# Natural orbitals of the harmonic two-particle model

## Statement

**Premises.** Two spin-½ fermions of mass $m$ move on a line. Each is bound to the origin by a harmonic trap of force constant $K$, and they interact through a harmonic potential of force constant $\kappa$ (the Moshinsky model). All frequencies are angular. With a reference frequency $\omega_0$, lengths are measured in $\sqrt{\hbar/m\omega_0}$, frequencies in $\omega_0$, energies in $\hbar\omega_0$ and force constants in $m\omega_0^2$. The Hamiltonian is nonrelativistic and independent of spin:

$$
H=\tfrac12\left(p_1^2+p_2^2\right)+\tfrac12K\left(x_1^2+x_2^2\right)+\tfrac12\kappa\,(x_1-x_2)^2,
\qquad p_i=-i\,\frac{\partial}{\partial x_i}. \tag{1}
$$

Positive $\kappa$ means attraction. We require $K>0$ and $K+2\kappa>0$, so that the centre-of-mass and relative frequencies

$$
\omega_1=\sqrt K,\qquad \omega_2=\sqrt{K+2\kappa} \tag{2}
$$

are real and positive. The state considered is the ground state, with normalised spatial factor $\Psi(x_1,x_2)$.

**Definitions.** The spatial one-particle reduced density matrix, normalised to unit trace, is

$$
\rho(x,x')=\int_{-\infty}^{\infty}\Psi(x,y)\,\Psi^*(x',y)\,dy. \tag{3}
$$

Its eigenfunctions are the natural orbitals, and its eigenvalues $\lambda_k$ are their weights. The spin-summed density matrix is $2\rho$, so the occupation number of a spatial orbital is $n_k=2\lambda_k$. The Hermite functions

$$
h_k(u)=\frac{H_k(u)\,e^{-u^2/2}}{\sqrt{2^k\,k!\,\sqrt\pi}},\qquad k=0,1,2,\dots,
$$

form a complete orthonormal set. The Hermite polynomials $H_k(u)$ are defined by $e^{2us-s^2}=\sum_k H_k(u)\,s^k/k!$.

**Result.** Put

$$
\omega=\sqrt{\omega_1\omega_2},\qquad
z=\frac{\sqrt{\omega_2}-\sqrt{\omega_1}}{\sqrt{\omega_2}+\sqrt{\omega_1}},\qquad
\varphi_k(x)=\omega^{1/4}\,h_k\!\left(\sqrt\omega\,x\right). \tag{4}
$$

Here $|z|<1$, $z$ has the sign of $\kappa$, and $z^0=1$ is understood also at $z=0$. Under the premises above:

**(a)** The ground state is a spin singlet of energy $E=(\omega_1+\omega_2)/2$, and it is a sum of doubly occupied configurations:

$$
\Psi(x_1,x_2)=\sum_{k=0}^{\infty}c_k\,\varphi_k(x_1)\,\varphi_k(x_2),\qquad c_k=\sqrt{1-z^2}\;z^k. \tag{5}
$$

**(b)** The natural orbitals are the oscillator functions $\varphi_k$ of frequency $\omega$, with weights

$$
\lambda_k=\left(1-z^2\right)z^{2k}. \tag{6}
$$

**(c)** If the first $N$ terms of (5) are kept and renormalised, the squared overlap $W_N$ with $\Psi$ and the energy expectation value $E_N$ are

$$
W_N=1-z^{2N},\qquad E_N=E\left(1+\frac{2N\,z^{2N}}{1-z^{2N}}\right). \tag{7}
$$

**(d)** For the isotropic model in $d$ dimensions, the natural orbitals are products of $d$ functions $\varphi_k$, and the weights contain one factor (6) per dimension.

## Proof

### Step 1. The ground state

Introduce the coordinates

$$
q_1=\frac{x_1+x_2}{\sqrt2},\qquad q_2=\frac{x_1-x_2}{\sqrt2}.
$$

The transformation is orthogonal. It therefore preserves the area element and the Laplacian, and $x_1^2+x_2^2=q_1^2+q_2^2$. Since $(x_1-x_2)^2=2q_2^2$, the Hamiltonian becomes

$$
H=\sum_{i=1}^{2}\left(-\frac12\frac{\partial^2}{\partial q_i^2}+\frac12\,\omega_i^2q_i^2\right),
$$

with the frequencies (2). The lowest eigenfunction of these two independent oscillators is the product of their ground states,

$$
\Psi=\frac{(\omega_1\omega_2)^{1/4}}{\sqrt\pi}\exp\left(-\tfrac12\omega_1q_1^2-\tfrac12\omega_2q_2^2\right), \tag{8}
$$

and its energy is $E=(\omega_1+\omega_2)/2$. Exchange of the particles reverses the sign of $q_2$ and leaves $\Psi$ unchanged. Multiplied by the antisymmetric singlet spin function, $\Psi$ thus satisfies the Pauli principle and is the ground state of the two fermions.

Define

$$
a=\frac{\omega_1+\omega_2}{2},\qquad b=\frac{\omega_2-\omega_1}{2},
$$

so that $E=a$ and $a^2-b^2=\omega_1\omega_2$. Inserting $q_{1,2}^2=\tfrac12(x_1^2+x_2^2)\pm x_1x_2$ in (8) gives

$$
\Psi(x_1,x_2)=\frac{(\omega_1\omega_2)^{1/4}}{\sqrt\pi}\exp\left[-\tfrac12a\left(x_1^2+x_2^2\right)+b\,x_1x_2\right]. \tag{9}
$$

### Step 2. Mehler's formula

For real $r$ with $|r|<1$, define the kernel

$$
M_r(u,v)=\frac{1}{\sqrt{\pi(1-r^2)}}\exp\left[-\frac{(1+r^2)(u^2+v^2)}{2(1-r^2)}+\frac{2r\,uv}{1-r^2}\right]. \tag{10}
$$

Mehler's formula states that

$$
M_r(u,v)=\sum_{k=0}^{\infty}r^k\,h_k(u)\,h_k(v). \tag{11}
$$

We prove it in the sense of convergence in the mean square. The exponent in (10) equals

$$
-\frac{1-r}{1+r}\,\frac{(u+v)^2}{4}-\frac{1+r}{1-r}\,\frac{(u-v)^2}{4},
$$

which is negative definite. Hence $M_r$ is square integrable and defines a bounded integral operator.

Setting $s=t/\sqrt2$ in the generating function of the Hermite polynomials gives, for real $t$,

$$
G(t,v)=\pi^{-1/4}\exp\left(-\tfrac12v^2+\sqrt2\,tv-\tfrac12t^2\right)=\sum_{k=0}^{\infty}\frac{t^k}{\sqrt{k!}}\,h_k(v).
$$

This series converges in the mean square because $\sum_k t^{2k}/k!$ is finite. In the product $M_r(u,v)\,G(t,v)$ the coefficient of $v^2$ in the exponent is $-1/(1-r^2)$, and that of $v$ is $2ru/(1-r^2)+\sqrt2\,t$. Completing the square turns the whole exponent into

$$
-\frac{(v-v_0)^2}{1-r^2}-\frac{u^2}{2}+\sqrt2\,rt\,u-\frac{r^2t^2}{2},
\qquad v_0=ru+\frac{(1-r^2)\,t}{\sqrt2}.
$$

Integration over $v$ yields the factor $\sqrt{\pi(1-r^2)}$, which cancels the prefactor of (10). The remaining terms are the exponent of $G(rt,u)$, so

$$
\int_{-\infty}^{\infty}M_r(u,v)\,G(t,v)\,dv=G(rt,u).
$$

A bounded operator may be applied to the series for $G$ term by term. Comparison of the powers of $t$ then gives

$$
\int_{-\infty}^{\infty}M_r(u,v)\,h_k(v)\,dv=r^k\,h_k(u).
$$

The coefficient of $M_r$ along $h_j(u)\,h_k(v)$ is consequently $r^k\delta_{jk}$. These products form a complete orthonormal set in the plane, which proves (11).

### Step 3. Matching the two Gaussians

Regard $\omega>0$ and $z\in(-1,1)$ for the moment as unknowns, with $\varphi_k(x)=\omega^{1/4}h_k(\sqrt\omega\,x)$. By (11),

$$
\sum_{k=0}^{\infty}z^k\,\varphi_k(x_1)\,\varphi_k(x_2)=\sqrt\omega\;M_z\!\left(\sqrt\omega\,x_1,\sqrt\omega\,x_2\right). \tag{12}
$$

The exponent on the right equals that of (9) when

$$
\omega\,\frac{1+z^2}{1-z^2}=a,\qquad \frac{2\omega z}{1-z^2}=b. \tag{13}
$$

Take the difference and the sum of these equations, and use $1\mp2z+z^2=(1\mp z)^2$:

$$
\omega\,\frac{1-z}{1+z}=a-b=\omega_1,\qquad \omega\,\frac{1+z}{1-z}=a+b=\omega_2.
$$

Their product gives $\omega^2=\omega_1\omega_2$. Their quotient gives $(1+z)/(1-z)=\sqrt{\omega_2/\omega_1}$, where the positive root is required by $|z|<1$. Solving for $z$ yields (4).

The prefactor of (9) is now $\sqrt{\omega/\pi}$, whereas that of (12) is $\sqrt{\omega/\pi}\,/\sqrt{1-z^2}$. Thus $\Psi$ is $\sqrt{1-z^2}$ times the sum (12), which proves (a).

### Step 4. The density matrix

Insert (5) in (3). The integral over $y$ gives $\delta_{jk}$ by orthonormality, and the double sum reduces to

$$
\rho(x,x')=\sum_{k=0}^{\infty}c_k^2\,\varphi_k(x)\,\varphi_k(x').
$$

It follows that $\int\rho(x,x')\,\varphi_k(x')\,dx'=c_k^2\,\varphi_k(x)$. The $\varphi_k$ are complete, so the numbers $\lambda_k=c_k^2$ are all the eigenvalues. This proves (b), and the geometric series confirms $\sum_k\lambda_k=1$. For $\kappa\ne0$ the weights are positive and distinct, so each natural orbital is fixed up to a phase. For $\kappa=0$ one has $\lambda_0=1$, and the state is a single determinant.

The kernel itself follows from (9), the relation $a^2-b^2=\omega^2$ and the integral

$$
\int_{-\infty}^{\infty} e^{-ay^2+b(x+x')y}\,dy=\sqrt{\frac{\pi}{a}}\;e^{b^2(x+x')^2/4a}.
$$

With $(x+x')^2=2(x^2+x'^2)-(x-x')^2$ it reads

$$
\rho(x,x')=\frac{\omega}{\sqrt{\pi a}}\exp\left[-\frac{\omega^2}{2a}\left(x^2+x'^2\right)-\frac{b^2}{4a}\,(x-x')^2\right].
$$

### Step 5. The truncated expansion

Expanding the square in (1) gives

$$
H=\sum_{i=1}^{2}\tfrac12\left[p_i^2+(K+\kappa)\,x_i^2\right]-\kappa\,x_1x_2, \tag{14}
$$

where $K+\kappa=a^2+b^2$ and $\kappa=2ab$ by (2). The oscillator functions of frequency $\omega$ have the matrix elements

$$
\langle k|p^2|k\rangle=\omega\left(k+\tfrac12\right),\qquad
\langle k|x^2|k\rangle=\frac{k+\tfrac12}{\omega},\qquad
\langle k|x|k+1\rangle=\sqrt{\frac{k+1}{2\omega}},
$$

and $\langle j|x|k\rangle=0$ unless $j=k\pm1$.

Let $H_{j,k}$ be the matrix element of $H$ between the configurations $\varphi_j\varphi_j$ and $\varphi_k\varphi_k$. A one-particle operator contributes nothing for $j\neq k$, because the orbitals of the other particle are orthogonal. The term $-\kappa x_1x_2$ contributes $-\kappa\langle j|x|k\rangle^2$. The matrix is therefore symmetric and tridiagonal:

$$
H_{k,k}=\left(k+\tfrac12\right)\left(\omega+\frac{a^2+b^2}{\omega}\right)=(2k+1)\,\frac{a^2}{\omega},
\qquad
H_{k,k+1}=-(k+1)\,\frac{ab}{\omega}.
$$

Projection of $(H-E)\Psi=0$ on $\varphi_k\varphi_k$ gives, for every $k$,

$$
\sum_j\left(H_{k,j}-E\,\delta_{kj}\right)c_j=0. \tag{15}
$$

Let $\Phi_N$ be the sum of the terms $k=0,\dots,N-1$ of (5). Then

$$
\langle\Phi_N|\Phi_N\rangle=\langle\Phi_N|\Psi\rangle=\sum_{k=0}^{N-1}\lambda_k=1-z^{2N},
$$

so the squared overlap after renormalisation is $W_N=1-z^{2N}$.

When the coefficients from $c_N$ onward are set to zero, the sums (15) with $k\le N-2$ are unchanged and still vanish. The sum with $k=N-1$ loses the term $H_{N-1,N}\,c_N$ and so equals $-H_{N-1,N}\,c_N$. Hence

$$
\langle\Phi_N|H-E|\Phi_N\rangle=-c_{N-1}H_{N-1,N}\,c_N
=N\,\frac{ab}{\omega}\left(1-z^2\right)z^{2N-1}=2Na\,z^{2N}.
$$

The last equality uses the second of equations (13). Division by $1-z^{2N}$, with $a=E$, proves (c).

### Step 6. Several dimensions

In $d$ dimensions the squares in (1) are squares of vectors, and $H$ is a sum of $d$ copies of (1), one for each Cartesian component. The spatial ground state is a product of $d$ functions (9), so the integral (3) factorises. Its eigenfunctions are the products of $\varphi_{k_1},\dots,\varphi_{k_d}$, one for each component, with weights

$$
\lambda_{k_1\dots k_d}=\left(1-z^2\right)^d z^{2(k_1+\dots+k_d)}.
$$

This proves (d).

## Consequences

**Dependence on the coupling.** The parameter $z$ is a function of the ratio $\omega_2/\omega_1$ and changes sign when that ratio is inverted. An attractive and a repulsive model with reciprocal frequency ratios therefore have the same weights. Their amplitudes differ: the $c_k$ are all positive for attraction and alternate in sign for repulsion.

The mirror symmetry about $\omega_2/\omega_1=1$ stands out when the first four weights (6) are plotted against this ratio on a logarithmic axis, with repulsion on the left and attraction on the right. At the centre the particles do not interact and $\lambda_0=1$; towards either side $\lambda_0$ falls and the weight spreads over the higher orbitals. The vertical line marks the case $\kappa=K$ of the illustration below, where $\lambda_0$ is still 0.981.

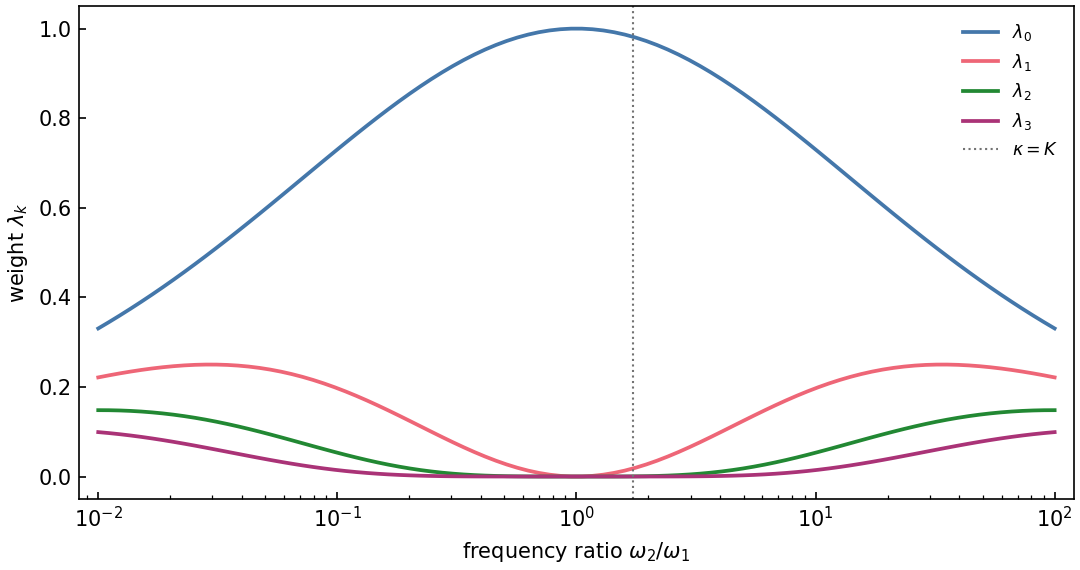

**Purity and entropy.** In one dimension, the geometric series and the first of equations (13) give the purity

$$
\operatorname{Tr}\rho^2=\frac{(1-z^2)^2}{1-z^4}=\frac{1-z^2}{1+z^2}=\frac{2\sqrt{\omega_1\omega_2}}{\omega_1+\omega_2}. \tag{16}
$$

For $z\neq0$, the relations $\ln\lambda_k=\ln(1-z^2)+k\ln z^2$ and $\sum_k k\lambda_k=z^2/(1-z^2)$ give the von Neumann entropy of the spatial density matrix:

$$
S=-\sum_k\lambda_k\ln\lambda_k=-\ln\left(1-z^2\right)-\frac{z^2\ln z^2}{1-z^2}. \tag{17}
$$

**The determinant of greatest overlap.** For a normalised orbital $\chi$, doubly occupied, (5) gives

$$
\left|\langle\chi\chi|\Psi\rangle\right|=\Big|\sum_k c_k\langle\chi|\varphi_k\rangle^2\Big|\le c_0\sum_k\left|\langle\chi|\varphi_k\rangle\right|^2=c_0.
$$

Equality holds for $\chi=\varphi_0$. The first natural orbital thus gives the closed-shell determinant of greatest overlap with the ground state.

**The determinant of lowest energy.** The restricted Hartree–Fock orbital minimises the energy of $\chi\chi$. Let $\sigma^2$ be the variance of $x$ in $\chi$. By (14) and the uncertainty relation, this energy is

$$
\langle p^2\rangle+(K+\kappa)\,\sigma^2+K\langle x\rangle^2\ \ge\ \frac{1}{4\sigma^2}+(K+\kappa)\,\sigma^2\ \ge\ \sqrt{K+\kappa}.
$$

Both bounds are attained by the oscillator ground state of frequency $\Omega=\sqrt{K+\kappa}$ centred on the origin, so $E_{\rm HF}=\Omega$. Since $\Omega^2=a^2+b^2$ and $\omega^2=a^2-b^2$, the Hartree–Fock orbital is narrower than $\varphi_0$ whenever $\kappa\ne0$.

The Hartree–Fock product factorises in $q_1$ and $q_2$, as (8) does. Two normalised oscillator ground states of frequencies $\Omega$ and $\omega_i$ have the squared overlap $2\sqrt{\Omega\omega_i}/(\Omega+\omega_i)$. The squared overlap of the Hartree–Fock state with $\Psi$ is therefore

$$
W_{\rm HF}=\frac{4\,\Omega\,\omega}{(\Omega+\omega_1)(\Omega+\omega_2)}. \tag{18}
$$

## Illustration: coupling equal to the trap constant

Take the one-dimensional model with $\kappa=K$, and choose the trap frequency as $\omega_0$. Then $K=$ 1 and $\kappa=$ 1, so that $\omega_1=1$ and $\omega_2=\sqrt3$. By (4), the natural orbitals have the frequency $\omega=3^{1/4}=$ 1.31607, and $z=(3^{1/4}-1)/(3^{1/4}+1)=$ 0.13647. Each weight is $z^2=$ 0.018624 times the preceding one. Equations (5) and (6) give:

| $k$ | Amplitude $c_k$ | Weight $\lambda_k$ | Occupation $n_k$ |
|---|---|---|---|
| 0 | 0.99064 | 0.98138 | 1.9628 |
| 1 | 0.13519 | 0.018277 | 0.036554 |
| 2 | 0.01845 | 3.404 × 10⁻⁴ | 6.808 × 10⁻⁴ |
| 3 | 0.002518 | 6.339 × 10⁻⁶ | 1.268 × 10⁻⁵ |

The purity (16) is 0.9634, and the entropy (17) is 0.09439.

In units of $\hbar\omega_0$, the ground-state energy is $E=(1+\sqrt3)/2=$ 1.366025 and the Hartree–Fock energy is $E_{\rm HF}=\sqrt2=$ 1.414214. The correlation energy, defined as $E-E_{\rm HF}$, is -0.048188. The share of it that $N$ terms recover is $f_N=(E_{\rm HF}-E_N)/(E_{\rm HF}-E)$, and (7) gives:

| $N$ | Discarded weight $1-W_N$ | $E_N$ | $E_N-E$ | $f_N$ (%) |
|---|---|---|---|---|
| 1 | 0.0186 | 1.417873 | 0.0518 | -7.593 |
| 2 | 3.47 × 10⁻⁴ | 1.367921 | 0.00190 | 96.066 |
| 3 | 6.46 × 10⁻⁶ | 1.366078 | 5.29 × 10⁻⁵ | 99.890 |
| 4 | 1.20 × 10⁻⁷ | 1.366027 | 1.31 × 10⁻⁶ | 99.997 |

The determinant built from $\varphi_0$ has the squared overlap 0.98138 with the ground state, larger than the Hartree–Fock value 0.98013 from (18). Its energy lies above $E_{\rm HF}$, so $f_1$ is negative. Adding the configuration $\varphi_1\varphi_1$, whose weight is 1.83 %, brings the energy below $E_{\rm HF}$ and recovers 96.1 % of the correlation energy.